## How a whisker responds to faster diffusion and faster creep

A pure tin finish at 100 °C feeds an isolated whisker. Does the whisker grow faster or slower when the stress source, diffusion, creep, root radius or temperature changes?

**Model.** Take an infinite film of thickness $h$ whose in-plane stress $\sigma$, positive in compression, is uniform through the thickness. A source imposes a uniform areal strain rate $e$, and linear creep relaxes the film at areal rate $\sigma/\eta$. Atoms of volume $\Omega$ and effective diffusivity $D_{\rm eff}$ have chemical potential $\Omega\sigma$, so the volume flux is $-(D_{\rm eff}\Omega/k_BT)\nabla\sigma$. In steady state, volume conservation gives

$$L^2\nabla^2\sigma=\sigma-\eta e,\qquad L=\sqrt{\frac{D_{\rm eff}\Omega\eta}{k_BT}}.$$

With a stress-free root of radius $a$, the bounded solution in modified Bessel functions is

$$\sigma(r)=\eta e\left[1-\frac{K_0(r/L)}{K_0(a/L)}\right].$$

The far stress is $\sigma_\infty=\eta e$, and creep screens the root's influence beyond the collection length $L$. Let the whole inflow, $2\pi ah(L^2/\eta)\sigma'(a)$, lengthen a whisker of cross-section $\pi a^2$. Its speed is then

$$v=2he\frac{R(x)}{x},\qquad x=\frac aL,\qquad R=\frac{K_1(x)}{K_0(x)}.$$

**Reasoning.** The Bessel recurrences give $R'=R^2-1-R/x$, hence

$$d\ln v=d\ln(he)+(1-p)\,d\ln\frac{L^2}{a^2},\qquad p=\frac x2\left(R-\frac1R\right)=\frac12\left(1+\frac{xR'}{R}\right).$$

Since $K_0=\int_0^\infty e^{-x\cosh t}dt$ (here $e$ is the exponential base), $R$ is a weighted mean of $\cosh t$ and $-R'$ is its variance. Thus $R>1$ and $R'<0$, so $0<p<1/2$. With other parameters fixed, it follows that:

- Doubling the source doubles $v$ and leaves $L$ unchanged.
- Doubling $D_{\rm eff}$ lengthens $L$ and multiplies $v$ by between $\sqrt2$ and 2.
- Halving $\eta$ lets creep take more of the supply and multiplies $v$ by between $1/2$ and $1/\sqrt2$.
- Doubling $D_{\rm eff}$ while halving $\eta$ leaves $L$ and $v$ unchanged: twice the mobility acts on half the stress.
- Doubling $a$ multiplies $v$ by between $1/4$ and $1/2$, although the volume collected per unit time rises.

Heating accelerates both processes. Assume $D_{\rm eff}\propto\exp(-Q_D/k_BT)$ and $1/\eta\propto\exp(-Q_\eta/k_BT)$, with $h$, $a$ and $\Omega$ constant. For a source $e\propto\exp(-Q_e/k_BT)$,

$$k_BT^2\frac{d\ln v}{dT}=Q_e-(1-p)(Q_\eta-Q_D+k_BT).$$

At fixed source ($Q_e=0$), heating therefore slows the whisker if $Q_\eta>Q_D$.

**Calculation.** Assume the model values $h=$ 2 µm, $a=$ 1 µm, $\Omega=$ 3 × 10⁻²⁹ m³, $Q_D=$ 0.5 eV and $Q_\eta=$ 0.8 eV. At the starting temperature assume also $D_{\rm eff}=$ 10⁻¹⁵ m²/s, $\eta=$ 10¹⁴ Pa s and $e=$ 10⁻⁷ s⁻¹. The model then has $\sigma_\infty=$ 10 MPa, $L=$ 24.1 µm, $v=$ 0.0703 nm/s and $p=$ 0.148.

The plot below shows the speed from the Bessel formula, relative to its starting value, when $e$, $D_{\rm eff}$, $1/\eta$ or $a$ is multiplied by a factor and the other parameters keep their starting values at 100 °C. Faster diffusion speeds growth and faster creep slows it, with logarithmic slopes $\pm(1-p)=\pm$0.852 at the starting point, so raising both by the same factor leaves $v$ unchanged. The source has slope 1 and the radius has the steepest, $-2(1-p)=$ −1.70; the curves are nearly straight because $p$ varies slowly.

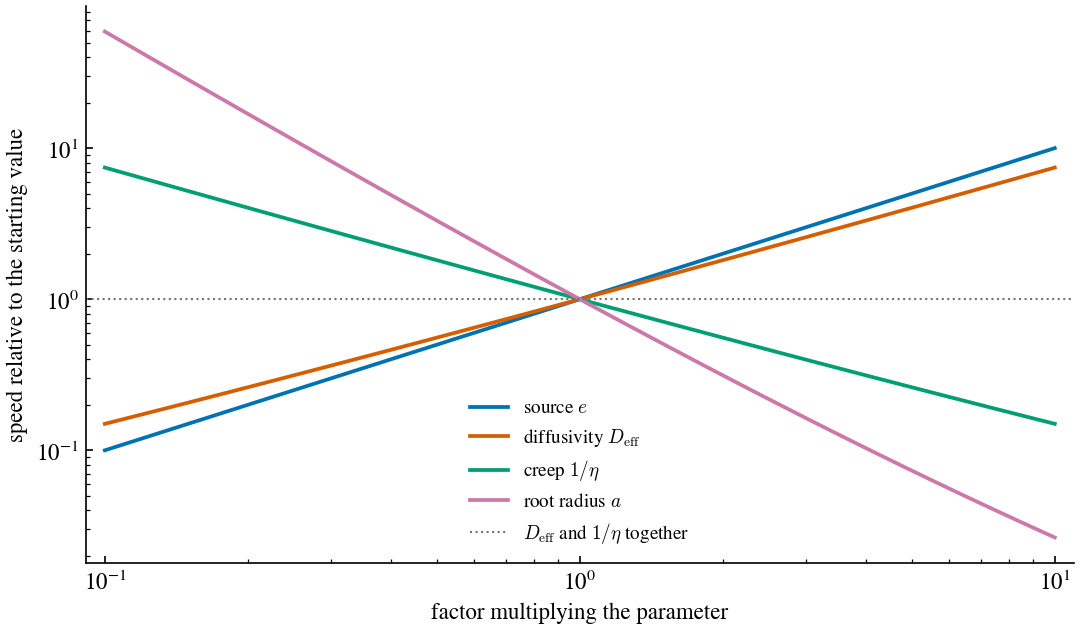

The table gives ratios of new to starting values. The estimate holds $p$ fixed, so that $v\propto e(L/a)^{2(1-p)}$; the last column uses the Bessel formula.

| Change | $\sigma_\infty$ | $L$ | $v$, estimate | $v$, full |
|---|---|---|---|---|
| $e$ doubled | 2 | 1 | 2 | 2 |
| $D_{\rm eff}$ doubled | 1 | 1.41 | 1.80 | 1.81 |
| $\eta$ halved | 1/2 | 0.707 | 0.554 | 0.557 |
| Both preceding changes | 1/2 | 1 | 1 | 1 |
| $a$ doubled | 1 | 1 | 0.307 | 0.314 |
| Heated to 125 °C, $e$ fixed | 0.210 | 0.722 | 0.574 | 0.577 |

Heating raises the model's diffusivity by a factor of 2.65, yet its whisker slows by 42%, because creep accelerates more. A small temperature rise from the starting point speeds growth instead if the source's activation energy exceeds $(1-p)(Q_\eta-Q_D+k_BT)=$ 0.283 eV.